LINEAR AND AXIAL EQUATIONS OF STATE, WITH A WURTZITE EXAMPLE

1. Premises and conventions

• A homogeneous single crystal is held at constant temperature T under hydrostatic pressure P. No phase transition occurs in the pressure range considered.
• Axes 1, 2, 3 are orthogonal, with repeat lengths a₁, a₂, a₃. The symmetry is orthorhombic, hexagonal or cubic, so normal stresses do not couple to shear strains.
• Tensile stress is positive. A pressure step dP therefore means dσ₁ = dσ₂ = dσ₃ = −dP, with zero shear stress.
• Strain steps are counted from the current state at P: dε_i = da_i/a_i = d ln a_i.
• The c_ij(P,T) are the isothermal stress–strain coefficients about that current state, at zero macroscopic electric field and with internal atomic coordinates relaxed:

  dσ_i = Σ_j c_ij dε_j,  i, j = 1, 2, 3.  (1)

• The full matrix of these coefficients is symmetric and positive definite (mechanical stability). The inverse of the coefficient block in (1) is the compliance block s_ij.
• A prime on a modulus means d/dP at constant T. Subscript 0 means P = 0.

Definitions:

  axial modulus  M_i = −a_i dP/da_i = −dP/d ln a_i
  bulk modulus  K = −V dP/dV = −dP/d ln V

Each M_i is used where d ln a_i/dP ≠ 0.

2. Axial moduli from compliances

Shear strains: the shear stresses stay zero, the shear block is positive definite, and there is no coupling to normal stresses. Hence the shear strains vanish and the axes stay orthogonal.

Normal strains: invert (1) and insert the hydrostatic step:

  dε_i = Σ_j s_ij dσ_j = −(s_i1 + s_i2 + s_i3) dP.

Divide by −dP and use dε_i = d ln a_i:

  1/M_i = s_i1 + s_i2 + s_i3.  (2)

So 1/M_i is a row sum of the compliance block. It differs from s_ii, which describes uniaxial stress with free sides.

3. Link to the bulk modulus

The volume is proportional to a₁a₂a₃, so d ln V = Σ_i d ln a_i. Divide by −dP:

  1/K = Σ_i 1/M_i.  (3)

By (2), the right side is the sum of all nine s_ij, which is uᵀsu with u = (1, 1, 1). The inverse of a positive definite matrix is positive definite, so K > 0. The single M_i need not all be positive.

Equation (3) holds at every P in the range. Differentiate it:

  −K′/K² = −Σ_i M_i′/M_i²,

  K′ = K² Σ_i M_i′/M_i².  (4)

Cubic case: the three axes are equivalent, so M₁ = M₂ = M₃ = M and (3) gives

  K = M/3.

This holds at every P, so it may be differentiated: K′ = M′/3.

4. Hexagonal crystals

Let axis 3 lie along the hexagonal axis, with length c. The basal lattice constant is a. (The symbol c without indexes is a length; c_ij is a stiffness.) Symmetry gives c₂₂ = c₁₁ and c₂₃ = c₁₃.

Step 1: equal basal strains. Subtract the second line of (1) from the first:

  (c₁₁ − c₁₂)(dε₁ − dε₂) = dσ₁ − dσ₂ = 0.

Positive definiteness, applied to the strain direction (1, −1, 0), gives 2(c₁₁ − c₁₂) > 0. Hence dε₁ = dε₂. With no shear, every basal length scales by the same factor, so dε₁ = d ln a although the two primitive basal vectors are not orthogonal.

Step 2: two equations. Write x = −d ln a/dP = 1/M_a and z = −d ln c/dP = 1/M_c. Lines 1 and 3 of (1), divided by −dP, become

  (c₁₁ + c₁₂) x + c₁₃ z = 1
  2c₁₃ x + c₃₃ z = 1.

Step 3: solve. The determinant of this pair is

  D = c₃₃(c₁₁ + c₁₂) − 2c₁₃².

The determinant of the coefficient block in (1) is (c₁₁ − c₁₂)D. It is positive, and so is c₁₁ − c₁₂; hence D > 0. Cramer's rule gives

  1/M_a = (c₃₃ − c₁₃)/D  (5)
  1/M_c = (c₁₁ + c₁₂ − 2c₁₃)/D.  (6)

Step 4: volume. The primitive cell has V = (√3/2)a²c, so 1/K = 2/M_a + 1/M_c:

  1/K = (c₁₁ + c₁₂ + 2c₃₃ − 4c₁₃)/D.  (7)

Step 5: axial ratio. Since d ln(c/a)/dP = −z + x = 1/M_a − 1/M_c,

  d ln(c/a)/dP = (c₃₃ + c₁₃ − c₁₁ − c₁₂)/D.  (8)

Consequences:

• Because D > 0, the numerator of (8) fixes the sign. The ratio c/a falls with pressure if c₁₁ + c₁₂ > c₃₃ + c₁₃, and is stationary if the two sums are equal.
• If 2c₁₃ > c₁₁ + c₁₂, then M_c < 0 and the c axis lengthens under pressure. Stability permits this if c₃₃ is large enough to keep D > 0.
• Check: set c₃₃ = c₁₁ and c₁₃ = c₁₂. Then D = (c₁₁ − c₁₂)(c₁₁ + 2c₁₂), both axial moduli become M = c₁₁ + 2c₁₂, with K = M/3, and (8) vanishes.

5. From moduli to equations of state for lengths

Equations (5)–(8) give slopes at one pressure. A finite length change needs M_i(P).

Route A: integrate. Assume M_i(P) = M_i0 + M_i0′P, with constant M_i0′ ≠ 0, M_i0 > 0 and M_i(P) > 0 from zero pressure to P. Then

  ln(a_i/a_i0) = −∫₀ᴾ dp/(M_i0 + M_i0′p) = −(1/M_i0′) ln(1 + M_i0′P/M_i0),

  a_i/a_i0 = (1 + M_i0′P/M_i0)^(−1/M_i0′).  (9)

This is the axial Murnaghan equation.

Route B: cube the length. Define v = (a_i/a_i0)³, the relative volume of an imagined cube with edge a_i. Since d ln a_i = (1/3) d ln v,

  −dP/d ln v = M_i/3.

Its pressure derivative is M_i′/3. Thus a volume equation P = f(V/V₀; K₀, K₀′) turns into an axial equation by the replacements

  V/V₀ → (a_i/a_i0)³,  K₀ → M_i0/3,  K₀′ → M_i0′/3.

Murnaghan's volume equation, V/V₀ = (1 + K₀′P/K₀)^(−1/K₀′), goes over into (9) after a cube root.

The third-order Birch–Murnaghan equation, with r = (V/V₀)^(1/3), reads

  P = (3/2)K₀(r⁻⁷ − r⁻⁵)[1 + (3/4)(K₀′ − 4)(r⁻² − 1)].

With r = a_i/a_i0 it becomes

  P = (M_i0/2)(r⁻⁷ − r⁻⁵)[1 + (1/4)(M_i0′ − 12)(r⁻² − 1)].  (10)

At r = 1, (10) returns −r dP/dr = M_i0 and dM_i/dP = M_i0′, as required.

For a hexagonal crystal, one axial equation for a and one for c fix the volume:

  V/V₀ = (a/a₀)²(c/c₀).

No separate volume equation is then free to be chosen. Its K₀ and K₀′ follow from (3) and (4).

6. Numerical illustration: a model of wurtzite GaN

Inputs:

• c₁₁ = 390 GPa and c₃₃ = 398 GPa: compiled values for wurtzite GaN (Oses 2018, temperature not stated), taken here as isothermal zero-pressure coefficients in the sense of (1).
• c₁₂ = 140 GPa and c₁₃ = 100 GPa: assumed.
• M_a0′ = 13 and M_c0′ = 12: assumed.

The results below therefore belong to the model crystal.

Moduli at P = 0:

  D = 1.909 × 10⁵ GPa²
  M_a0 = D/(c₃₃ − c₁₃) = 641 GPa
  M_c0 = D/(c₁₁ + c₁₂ − 2c₁₃) = 579 GPa
  K₀ = (2/M_a0 + 1/M_c0)⁻¹ = 206 GPa
  K₀′ = K₀²(2M_a0′/M_a0² + M_c0′/M_c0²) = 4.22

The c axis is the softer one: M_c0 < M_a0. Equation (8) gives

  d ln(c/a)/dP = −1.68 × 10⁻⁴ GPa⁻¹.

The sign can be read from the numerator of (8), written as (c₃₃ − c₁₁) − (c₁₂ − c₁₃). With the compiled c₁₁ and c₃₃, it is negative if c₁₂ − c₁₃ exceeds 8.00 GPa. The assumed pair has a difference of 40.0 GPa.

How does the choice of c₁₃ decide which axis is softer? The figure shows 1/M_a0 and 1/M_c0 from (5) and (6) against c₁₃, with c₁₁ = 390 GPa, c₃₃ = 398 GPa and c₁₂ = 140 GPa held fixed. The c axis is the softer one up to the crossing at c₁₃ = 132 GPa, where c/a is stationary; above 265 GPa, 1/M_c0 is negative and the c axis lengthens under pressure.

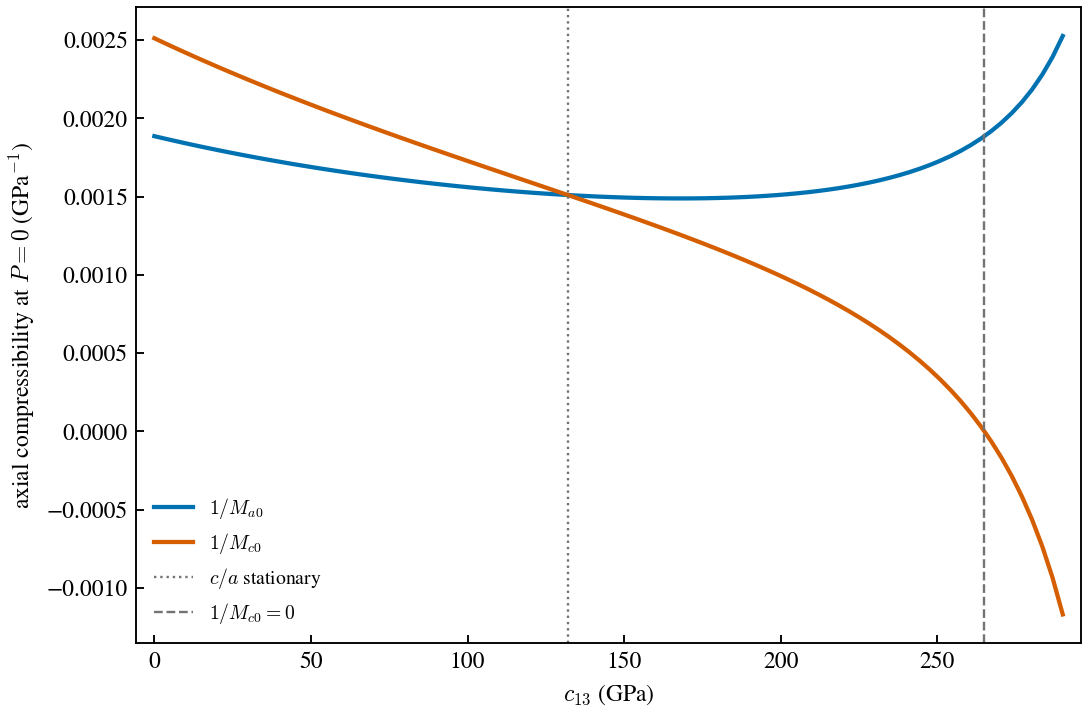

Lengths at P = 5 GPa, from (9):

  a/a₀ = 0.99259
  c/c₀ = 0.99181
  V/V₀ = (a/a₀)²(c/c₀) = 0.97718

The basal lattice constant shortens by 0.741 %, the c axis by 0.819 %, and the volume shrinks by 2.28 %.

The axial ratio c/a falls by 0.0789 %. The zero-pressure slope alone, multiplied by P, would give a fall of 0.0838 %; the pressure dependence of the two moduli makes the fall smaller.